Bottleneck law for an oxidation–conversion–fluorination cycle

A cycle of three steps etches a metal with n atoms per volume. The steps can process at most a, b and c metal equivalents per area and cycle. Each of the two intermediate layers limits its own formation at a finite amount. With or without a leftover from earlier cycles, the limitation allows the layer to reach, in its forming step, an amount no smaller than the capacity of that step. Apart from this self-limitation, each step does as much as its capacity and supply permit. Then the long-run etch per cycle is

EPC = min(a, b, c)/n.   (1)

The step with the smallest capacity is the bottleneck. The comments below solve the smallest model with this property, cycle by cycle, and then prove (1) for a whole class of rules.

1. At "three steps": what is moved, and where to

The model is a flat tungsten surface exposed in turn to ozone, BCl₃ and HF, with a complete purge after each exposure. It is assumed to react by these equations and no others:

oxidation: W + 3 O₃ → WO₃ + 3 O₂
conversion: 3 WO₃ + 2 BCl₃ → 3 WO₂Cl₂ + B₂O₃
fluorination: B₂O₃ + 6 HF → 2 BF₃ + 3 H₂O

W, WO₃ and B₂O₃ are taken to stay on the surface, and all other species to be gases. There are thus two intermediate layers, called the oxide (WO₃) and the boria (B₂O₃). Etch depth means the recession of the metal boundary.

The metal boundary moves in the first step, and the tungsten atom leaves in the second. The third step removes no tungsten. For c to appear in (1), the boria must therefore act back on the steps before it.

2. At "equivalents": one currency for three reactions

A minimum of three capacities has a meaning when all three count the same thing. One equivalent is one atom of W, or the one formula unit of WO₃ made from it, or the ν formula units of B₂O₃ made from that. The conversion equation gives ν = 1/3. If one HF exposure can remove c₀ formula units of B₂O₃ per area, its capacity in equivalents is

c = c₀/ν.

The volatile product of the second step thereby enters the capacity of the third. Had we assumed 3 WO₃ + 4 BCl₃ → 3 WOCl₄ + 2 B₂O₃, we would have ν = 2/3, and the same HF exposure would have half the capacity. We keep ν = 1/3.

3. At "at most": capacities are not transfers

Let xₖ and yₖ be the amounts of oxide and boria, in equivalents per area, at the end of cycle k. The surface starts clean, x₀ = y₀ = 0. In cycle k the three steps process the amounts uₖ, vₖ and wₖ, so that

xₖ = xₖ₋₁ + uₖ − vₖ,   yₖ = yₖ₋₁ + vₖ − wₖ.   (2)

A step can fall short of its capacity for two reasons. It is starved if too little of its starting layer is present, and blocked if its product layer has no room to grow. We describe blocking by ceilings: the oxide cannot exceed X and the boria cannot exceed Y. Each step does as much as capacity, supply and room permit:

uₖ = min(a, X − xₖ₋₁),
vₖ = min(b, xₖ₋₁ + uₖ, Y − yₖ₋₁),
wₖ = min(c, yₖ₋₁ + vₖ).   (3)

Oxidation is not starved, because the metal is taken to be thick. Fluorination is not blocked, because its products are gases. The five parameters are non-negative constants. Rules (2) and (3) keep x between 0 and X and y between 0 and Y. The model has one variable per intermediate layer and no variable besides.

We require X ≥ a and Y ≥ b, which loses no case. If X were smaller than a, the first rule would read uₖ = X − xₖ₋₁, and that is the same rule with a replaced by X. The same holds for Y and b. For arbitrary ceilings the minimum in (1) accordingly reads min(a, b, c, X, Y).

Two abbreviations recur:

p = min(a, b),   m = min(a, b, c).

4. At "limits its own formation": why the clause cannot be dropped

Suppose that the capacities are all there is, so that X and Y are infinite. Then uₖ = a in each cycle. If a ≤ b, conversion clears the oxide each time and vₖ = a. If a > b, it finds more than it can take and vₖ = b. In both cases vₖ = p. The same argument for the last step, now with the supply p, gives wₖ = m. Hence

xₖ = k(a − p),   yₖ = k(p − m).

This cycle has three rates. Metal is consumed at a per cycle, tungsten leaves the surface at min(a, b), and equivalents complete all three steps at min(a, b, c). The metal boundary recedes by a/n per cycle, however small b and c are. Unless a is the smallest capacity, the difference piles up without bound in at least one layer, and (1) does not give the etch depth. Finite ceilings are what force the three rates to agree.

5. At "per cycle": the solution for each k

With the ceilings restored, it pays to use running totals. Let Aₖ, Bₖ and Cₖ be the sums of u, v and w over the first k cycles, with A₀ = B₀ = C₀ = 0. The etch depth is Aₖ/n, and (2) gives

xₖ = Aₖ − Bₖ,   yₖ = Bₖ − Cₖ.

Add Aₖ₋₁, Bₖ₋₁ and Cₖ₋₁ to the three lines of (3), in that order. The inventories drop out:

Aₖ = min(Aₖ₋₁ + a, Bₖ₋₁ + X),
Bₖ = min(Bₖ₋₁ + b, Aₖ, Cₖ₋₁ + Y),
Cₖ = min(Cₖ₋₁ + c, Bₖ).   (4)

The solution is

Aₖ = min(ka, X + (k − 1)p, X + Y + (k − 2)m),
Bₖ = min(kp, Y + (k − 1)m),
Cₖ = km.   (5)

The proof is by induction. At k = 0 all three expressions vanish, because X ≥ p ≥ m and Y ≥ m. Now insert (5) for k − 1 into (4).

The first line offers five candidates for Aₖ. Three are those of (5). The other two, X + (k − 2)p + a and X + Y + (k − 3)m + a, are not smaller than the second and third entries of (5), since a ≥ p ≥ m.

The second line offers six candidates for Bₖ. Three of them, (k − 1)p + b, ka and X + (k − 1)p, are each at least kp, and one of the first two equals kp. The other three are Y + (k − 2)m + b, X + Y + (k − 2)m and Y + (k − 1)m. The last is the least of these, since b ≥ m and X ≥ m.

The third line offers (k − 1)m + c, kp and Y + (k − 1)m. Each is at least km, and one of the first two equals km because m = min(p, c). This completes the induction.

Each entry of Aₖ is a separate limit on the metal consumed. The first is ozone working at full capacity. The second is a full oxide layer plus what k − 1 conversions can have taken out of it. The third is both layers full plus what k − 2 fluorinations have cleared. The count drops by one for each layer because room made by a step is used by the step before it in the following cycle.

6. At "bottleneck": which layers fill

Subtracting the lines of (5) gives three cases.

Oxidation limits (a ≤ b and a ≤ c). Then Aₖ = Bₖ = Cₖ = ka. Both layers are cleared in each cycle, and xₖ = yₖ = 0.

Conversion limits (b < a and b ≤ c). Then yₖ = 0 and xₖ = min(k(a − b), X − b). The oxide grows by a − b per cycle until the room left under its ceiling is b. From then on ozone replaces what BCl₃ has taken.

Fluorination limits (c < a and c < b). Then yₖ = min(k(p − c), Y − c). For large k the last entries of Aₖ and Bₖ are the least, and xₖ = X − c. Both layers fill. A full boria layer throttles conversion to c, and the oxide must then fill as well before oxidation is throttled to c. This happens even for a ≤ b, where the oxide is cleared in each cycle until the boria begins to block.

In the steady state of all three cases, a layer upstream of the bottleneck ends the cycle at its ceiling minus m, and a layer downstream ends it empty. The bottleneck reaches the metal through the whole chain of layers between them.

7. At "long-run": a case with numbers

All parameters here are assumed, and the results are those of the model. Take n = 60 nm⁻³, a = 12 nm⁻², b = 9 nm⁻² and c₀ = 2 nm⁻², so that c = 6 nm⁻². Take the ceilings X = 24 nm⁻² and Y = 36 nm⁻². Then c < b < a, fluorination is the bottleneck, and (1) gives EPC = 0.100 nm.

With p = b and m = c, the first and second entries of Aₖ cross at

k₁ = (X − b)/(a − b) = 5,

and the second and third at

k₂ = 1 + (Y − c)/(b − c) = 11.

Since k₁ < k₂, the depth follows three straight lines in succession, with slopes a/n, b/n and c/n. These are 0.200, 0.150 and 0.100 nm per cycle. Stepping through (2) and (3) gives the following values, with u, v, w, x and y in nm⁻² and the depth in nm.

k | u | v | w | x | y | depth
1 | 12 | 9 | 6 | 3 | 3 | 0.20
5 | 12 | 9 | 6 | 15 | 15 | 1.00
6 | 9 | 9 | 6 | 15 | 18 | 1.15
10 | 9 | 9 | 6 | 15 | 30 | 1.75
11 | 9 | 6 | 6 | 18 | 30 | 1.90
12 | 6 | 6 | 6 | 18 | 30 | 2.00

The oxide first blocks oxidation in cycle 6. The boria first blocks conversion in cycle 11, and oxidation follows one cycle later. Cycle 12 ends in the state in which it began, so all later cycles repeat it. From cycle 6 to cycle 11 the etch per cycle is constant at a value that is not the long-run one: a straight stretch of depth against cycle number does not prove that the steady state has been reached.

For k ≥ k₂ the depth is

Aₖ/n = km/n + (X + Y − 2m)/n.   (6)

The constant term, here 0.800 nm, is the metal that was spent on filling the two layers. Because of it, depth divided by cycle number exceeds (1) by the fraction (X + Y − 2m)/(km). After 20 cycles this average is 0.140 nm per cycle, and it takes 160 cycles to bring the excess down to 5 percent. The difference of two depths, both taken at k ≥ k₂, is free of the constant term.

The depth bends twice, at k₁ = 5 and k₂ = 11, as its slope falls from a/n to b/n and then to c/n. The plot shows Aₖ/n from (5), with k drawn as continuous, for a = 12 nm⁻², b = 9 nm⁻², c = 6 nm⁻², X = 24 nm⁻² and Y = 36 nm⁻². From k₂ on, the depth follows the line (6) and stays 0.800 nm above the line km/n that (1) alone would give.

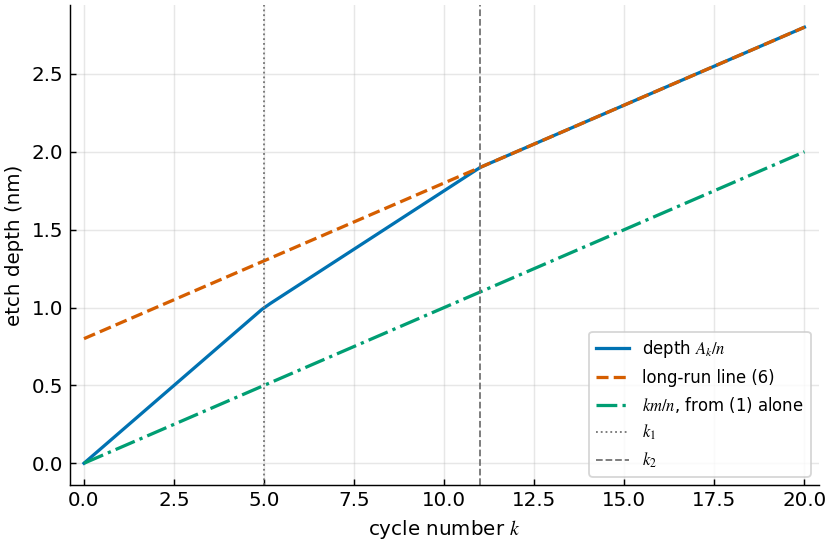

Neither a nor b appears in (6). Raising them shortens or leaves unchanged the approach to this line, and does not move the line. Doubling c moves the bottleneck to conversion and gives EPC = 0.150 nm, a gain by the factor 1.5.

8. At (1) itself: what survives without sharp ceilings

Replace the room under the ceilings by general forming laws f and g, with 0 ≤ f ≤ a and 0 ≤ g ≤ b:

uₖ = f(xₖ₋₁),
vₖ = min(g(yₖ₋₁), xₖ₋₁ + uₖ),
wₖ = min(c, yₖ₋₁ + vₖ).   (7)

Each layer may hinder its own formation, and it hinders no other step. The surface again starts clean. For 0 ≤ x ≤ X and 0 ≤ y ≤ Y, the two conditions on the layers, stated in words before (1), are

(i) x + f(x) ≤ X and y + g(y) ≤ Y,
(ii) x + f(x) ≥ a and y + g(y) ≥ b.

The model (3) is the case f(x) = min(a, X − x), g(y) = min(b, Y − y). It meets both conditions.

An upper bound on Cₖ follows from conservation. The inventories are not negative, so Cₖ ≤ Bₖ ≤ Aₖ. Together with Aₖ ≤ ka, Bₖ ≤ kb and Cₖ ≤ kc, this gives Cₖ ≤ km.

A lower bound follows from (ii). Write x and y for the inventories at the start of a cycle. The boria that HF finds in this cycle is

y + v = min(y + g(y), y + x + f(x)) ≥ min(b, a).

Thus w ≥ m in each cycle, and Cₖ ≥ km. The two bounds give Cₖ = km, as in (5).

Condition (i) keeps xₖ ≤ X and yₖ ≤ Y. Since Aₖ = Cₖ + xₖ + yₖ,

km ≤ Aₖ ≤ km + X + Y.   (8)

Divide by kn and let k grow without bound. The depth per cycle tends to m/n, which is (1).

The small model and the general statement thus share the value of Cₖ, the long-run slope and the bound (8). The kinks at k₁ and k₂ and the leftovers X − m and Y − m were derived from the sharp ceilings, and the next comment shows a law with a different approach and a different leftover.

9. At "a finite amount": a gradual limit gives the same slope

Let the oxide hinder its formation in proportion to its amount, f(x) = a(1 − x/X). Then x + f(x) = a + x(1 − a/X), which lies between a and X, so (i) and (ii) hold for the oxide. Keep the boria law of (3), and let conversion be the bottleneck, b < a and b ≤ c. BCl₃ finds at least a in each cycle and converts b, and HF clears the boria. What remains of (2) is

xₖ = (1 − a/X)xₖ₋₁ + a − b,

with the solution

xₖ = x*[1 − (1 − a/X)ᵏ],   x* = X(1 − b/a).   (9)

The limit obeys f(x*) = b. The oxide grows towards the amount at which its own formation has slowed to the rate of the bottleneck.

With the numbers of comment 7 and c doubled, x* = 6 nm⁻², and the distance from it shrinks by the factor 0.50 per cycle. The sharp ceiling leaves X − b = 15 nm⁻² instead. Both laws give EPC = 0.150 nm. The forming law sets how much oxide is stored, while the bottleneck sets the slope.

10. At "a leftover": bounded layers are not enough

Condition (ii) needs its own counterexample. Let any leftover oxide stop the oxidation, so that f(0) = a and f(x) = 0 for x > 0. This law meets (i) and violates (ii). Take b < a < 2b and c ≥ b, with the boria law of (3).

The first cycle makes the oxide a, converts b and leaves a − b. The second cycle makes no oxide and converts the remainder a − b, which is less than b. HF clears the boria both times. The surface is now clean, and the pair of cycles repeats. The long-run etch per cycle is a/(2n), which is below b/n.

With the numbers of comment 9 this is 0.100 nm, against 0.150 nm from (1). Conversion is starved in every second cycle, and its unused capacity is not carried forward. With (i) alone, the upper bounds of comment 8 still hold, so min(a, b, c)/n is an upper limit on the long-run etch per cycle. Condition (ii) ensures that the limit is reached.

11. At "etch": depth and mass are different measures

Let μ denote the mass of an atom or formula unit. Oxidation adds three oxygen atoms per equivalent. Conversion replaces one WO₃ by ν B₂O₃, and fluorination removes the latter. The change of mass per area in one cycle is therefore

ΔM = 3μ(O)·u − [μ(W) + 3μ(O) − νμ(B₂O₃)]·v − νμ(B₂O₃)·w.   (10)

With the given masses μ(W) = 183.84 amu, μ(O) = 16.00 amu and μ(B) = 10.81 amu, the three coefficients have the magnitudes 48.0, 208.6 and 23.2 amu.

In the steady state of (3), u = v = w = m, and (10) reduces to ΔM = −μ(W)m. The mass loss then gives the etch per cycle as −ΔM/(μ(W)n). The three mass steps stand in the fixed ratio of their coefficients whichever step limits, so this ratio does not identify the bottleneck.

While the layers fill, the same quotient differs from the recession of the metal. In the first cycle of comment 7 it is 0.131 nm, while the metal recedes by 0.200 nm. Even the sign can differ. If conversion limits and the oxide is not yet blocking, u = a and v = w = b, so that

ΔM = 3μ(O)a − [μ(W) + 3μ(O)]b.

This is positive for b/a < 3μ(O)/[μ(W) + 3μ(O)] = 0.207. Such a surface gains mass while its metal is consumed and tungsten is carried off.

12. At "min": leaving out a step

An omitted step has zero capacity, and (5) covers that case with m = 0. Without ozone, Aₖ = 0. Without BCl₃, Aₖ = min(ka, X), and the depth stops at X/n, which is 0.400 nm for the numbers of comment 7. Without HF,

Aₖ = min(ka, X + (k − 1)p, X + Y),

and the depth stops at (X + Y)/n = 1 nm. For these numbers the first five cycles consume the same metal with HF as without it. The cycle without HF then stops, while the full cycle goes on.

Define the synergy as one minus the ratio of two long-run etches per cycle: the sum of those of the three reactants used singly, and that of the full cycle. Each reactant used singly has m = 0. For positive a, b and c the synergy of the model is therefore 1, whichever step is the bottleneck. An incomplete cycle consumes at most the metal that the two layers can hold, and the complete cycle adds min(a, b, c)/n of depth per cycle in the long run.